# Mode diffusivities of amorphous silicon from its thermal conductivity

## 1. Premises and conventions

- The solid is harmonic, isotropic on average and electrically insulating. Its frequencies $\omega_i>0$ and volume $V$ do not depend on $T$.
- It is modelled by a periodic continuous random network of 1000 atoms. Three uniform translations are dropped, so $M=3N-3$ modes remain.
- $\omega$ is an angular frequency, $n_i=1/(e^{\hbar\omega_i/k_BT}-1)$ and $\beta=1/k_BT$.
- The heat flux density is $S^\alpha=\sum_{ij}S^\alpha_{ij}a_i^\dagger a_j$, and $|S_{ij}|^2=\sum_\alpha|S^\alpha_{ij}|^2$ with $\alpha=x,y,z$. Terms in $aa$ and $a^\dagger a^\dagger$ are omitted: they oscillate at $\omega_i+\omega_j>0$ and give no dc response.
- The modes are real. The flux is odd under time reversal, so $S^\alpha_{ij}$ is imaginary; being Hermitian, it has $S^\alpha_{ii}=0$.

## 2. From the Kubo formula to the mode sum

Averaged over directions, the Kubo formula reads

$$\kappa=\frac{V}{3T}\sum_\alpha\int_0^\beta d\lambda\int_0^\infty dt\,\langle S^\alpha(-i\hbar\lambda)\,S^\alpha(t)\rangle .$$

**Thermal average.** Wick's theorem leaves $|S_{ij}|^2\,n_i(n_j+1)\,e^{\lambda\hbar(\omega_i-\omega_j)}e^{i(\omega_j-\omega_i)t}$.

**Integral over $\lambda$.**

$$n_i(n_j+1)\int_0^\beta e^{\lambda\hbar(\omega_i-\omega_j)}d\lambda=\frac{n_j-n_i}{\hbar(\omega_i-\omega_j)} .$$

**Integral over $t$.** The real part is $\pi\delta(\omega_i-\omega_j)$. The imaginary part is odd under $i\leftrightarrow j$ and cancels in the sum.

**Equal frequencies.** The quotient becomes $-\hbar^{-1}\partial n/\partial\omega$. With the mode heat capacity $C_i=\hbar\omega_i\,\partial n_i/\partial T$,

$$-\frac{\partial n}{\partial\omega}\bigg|_{\omega_i}=\frac{T\,C_i}{\hbar\omega_i^2}.$$

Collecting factors gives the Allen-Feldman result:

$$\boxed{\kappa=\frac1V\sum_i C_i(T)\,D_i,\qquad D_i=\frac{\pi V^2}{3\hbar^2\omega_i^2}\sum_{j\ne i}|S_{ij}|^2\,\delta(\omega_i-\omega_j)}$$

In the finite cell, $\delta$ stands for a normalised window that is wide compared with the level spacing and narrow compared with the scale on which the spectrum changes.

## 3. Temperature dependence

Write $C_i=k_B\,c(u_i)$ with $u_i=\hbar\omega_i/k_BT$ and $c(u)=(u/2)^2/\sinh^2(u/2)$. Then

$$\frac{\partial\ln c}{\partial\ln T}=u\coth\frac u2-2,\qquad \frac{d}{du}\Big(u\coth\frac u2\Big)=\frac{\sinh u-u}{2\sinh^2(u/2)}>0 .$$

The logarithmic slope starts from 0 at $u=0$ and grows with $u$. Two consequences follow.

1. Every $C_i$ rises with $T$ towards $k_B$. Since $D_i\ge0$ is independent of $T$, $\kappa$ rises monotonically and saturates at $(k_B/V)\sum_iD_i$, provided some $D_i>0$.
2. Modes of higher frequency have the steeper logarithmic rise. This lets $\kappa(T)$ distinguish frequency bands.

## 4. Problem

The following readings for an amorphous silicon film are made for this exercise and rounded as data are. Their errors are independent, with standard deviation $\sigma=$ 0.01 W/(m K), rounding included.

| Reading | $T$ (K) | $\kappa$ (W/(m K)) |
|---|---|---|
| 1 | 100 | 0.76 |
| 2 | 400 | 1.35 |
| 3 | 200 | 1.13 |

Model of the spectrum:

- The cell volume is assumed to be 20 nm³.
- The modes are assumed to be spread evenly from 0 to $\omega_m$, with an assumed $\hbar\omega_m$ of 70 meV.
- The diffusivity is assumed constant in each half of the spectrum: $D_L$ below $\omega_m/2$, $D_H$ above.

Infer $D_L$ and $D_H$ from readings 1 and 2, with their errors. Test the model on reading 3. Then find the saturation value of $\kappa$ and the root-mean-square flux matrix elements.

## 5. Inversion

Let $x_a=\hbar\omega_m/k_BT_a$. The band averages of $c$ are

$$L_a=\frac{2}{x_a}\int_0^{x_a/2}c(u)\,du,\qquad H_a=\frac{2}{x_a}\int_{x_a/2}^{x_a}c(u)\,du .$$

Each band holds $M/2$ modes, so

$$\kappa_a=P\,(L_aD_L+H_aD_H),\qquad P=\frac{Mk_B}{2V}.$$

The problem is linear in the unknowns $D_L$ and $D_H$ because $P$, $L_a$ and $H_a$ do not depend on them. Here $P=$ 1.03 × 10⁶ J/(m³ K), and

| $T$ (K) | $L$ | $H$ |
|---|---|---|
| 100 | 0.696 | 0.108 |
| 400 | 0.972 | 0.824 |
| 200 | 0.898 | 0.493 |

With $\Delta=L_1H_2-H_1L_2$,

$$D_L=\frac{H_2\kappa_1-H_1\kappa_2}{P\Delta},\qquad D_H=\frac{L_1\kappa_2-L_2\kappa_1}{P\Delta}.$$

**Uniqueness.** By consequence 2 of section 3, $H/L$ rises with $T$. Hence $\Delta>0$ for $T_2>T_1$, and the solution is unique. Here $\Delta=$ 0.468.

**Values.** $D_L=$ 0.992 mm²/s and $D_H=$ 0.413 mm²/s. Both are positive, as the mode sum requires.

## 6. How data errors carry through

The solution is linear in the readings, so errors $\delta\kappa_a$ obey the same equations:

$$\delta D_L=\frac{H_2\,\delta\kappa_1-H_1\,\delta\kappa_2}{P\Delta},\qquad \delta D_H=\frac{L_1\,\delta\kappa_2-L_2\,\delta\kappa_1}{P\Delta}.$$

Squaring and averaging with independent errors of equal $\sigma$ gives

$$\sigma_L=\frac{\sigma}{P\Delta}\sqrt{H_1^2+H_2^2},\qquad \sigma_H=\frac{\sigma}{P\Delta}\sqrt{L_1^2+L_2^2},$$

$$r=\frac{\langle\delta D_L\,\delta D_H\rangle}{\sigma_L\sigma_H}=-\frac{L_1H_1+L_2H_2}{\sqrt{(H_1^2+H_2^2)(L_1^2+L_2^2)}} .$$

- $\sigma_L=$ 0.017 mm²/s, which is 1.7 % of $D_L$.
- $\sigma_H=$ 0.025 mm²/s, which is 6.0 % of $D_H$.
- $r=$ −0.88. The errors are anticorrelated: an overestimate of one diffusivity tends to go with an underestimate of the other.

The upper band has the larger relative error. A calibration factor common to both readings behaves differently: it multiplies $D_L$ and $D_H$ alike and leaves $D_H/D_L$ unchanged.

## 7. Test on the third reading

Eliminating the diffusivities predicts $\kappa_3$ directly from the other readings:

$$\kappa_3^{\rm pred}=w_1\kappa_1+w_2\kappa_2,\quad w_1=\frac{L_3H_2-H_3L_2}{\Delta},\quad w_2=\frac{L_1H_3-H_1L_3}{\Delta}.$$

$P$ has dropped out, so this test does not depend on the assumed volume. The prediction is 1.13 W/(m K). The difference between reading and prediction has standard deviation $\sigma\sqrt{1+w_1^2+w_2^2}=$ 0.013 W/(m K). The actual difference is smaller in magnitude, so reading 3 is consistent with the model.

## 8. Saturation value

For $T\to\infty$ both band averages tend to 1:

$$\kappa_\infty=P(D_L+D_H)=\frac{(L_1-H_1)\kappa_2-(L_2-H_2)\kappa_1}{\Delta},$$

$$\sigma_\infty=\frac{\sigma}{\Delta}\sqrt{(L_1-H_1)^2+(L_2-H_2)^2}.$$

The model gives $\kappa_\infty=$ 1.45 W/(m K) with $\sigma_\infty=$ 0.013 W/(m K). The correlation between $D_L$ and $D_H$ is already included, because $\kappa_\infty$ is written in terms of the independent readings.

How do the two bands together carry $\kappa$ through the readings towards saturation? The plot shows the model $\kappa(T)$ and the contribution of each band, with $\hbar\omega_m$ fixed at 70 meV and $D_L$ and $D_H$ at the values inferred from readings 1 and 2. The lower band levels off first, and the upper band supplies most of the rise above 200 K.

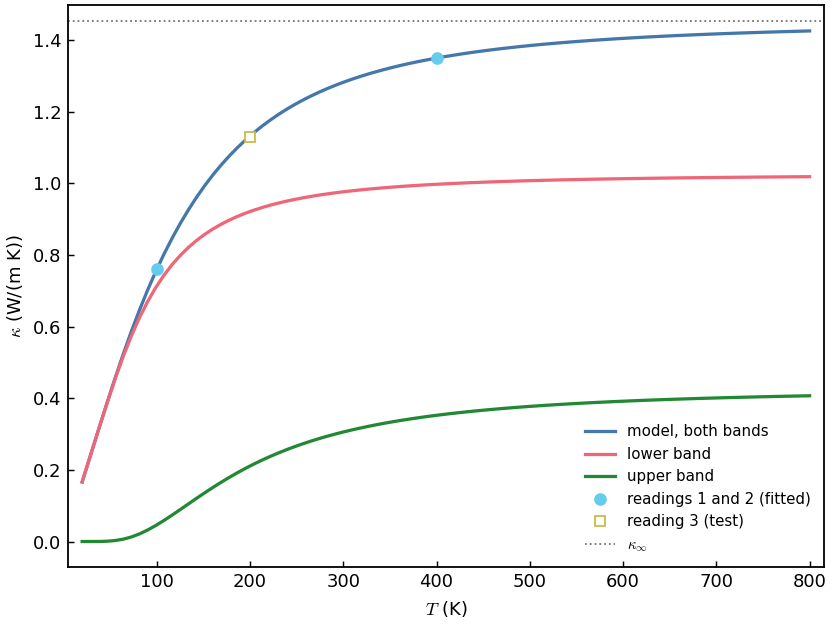

## 9. Flux matrix elements

Define the velocity $v_{ij}=VS_{ij}/(\hbar\omega_i)$. The diffusivity becomes $D_i=(\pi/3)\sum_{j\ne i}|v_{ij}|^2\delta(\omega_i-\omega_j)$. The mode density is $M/\omega_m$, so averaging $|v_{ij}|^2$ over the modes $j$ in the window gives

$$D=\frac{\pi M}{3\omega_m}\,v_{\rm rms}^2,\qquad v_{\rm rms}=\sqrt{\frac{3\omega_mD}{\pi M}},\qquad \frac{\delta v_{\rm rms}}{v_{\rm rms}}=\frac12\frac{\delta D}{D}$$

to first order in $\delta D$. Hence $v_{\rm rms}=$ 183 ± 1.6 m/s in the lower band and 118 ± 3.5 m/s in the upper band. At fixed $D$ and $\omega_m$, $v_{\rm rms}\propto M^{-1/2}$: a larger cell has more partner modes, each coupled more weakly.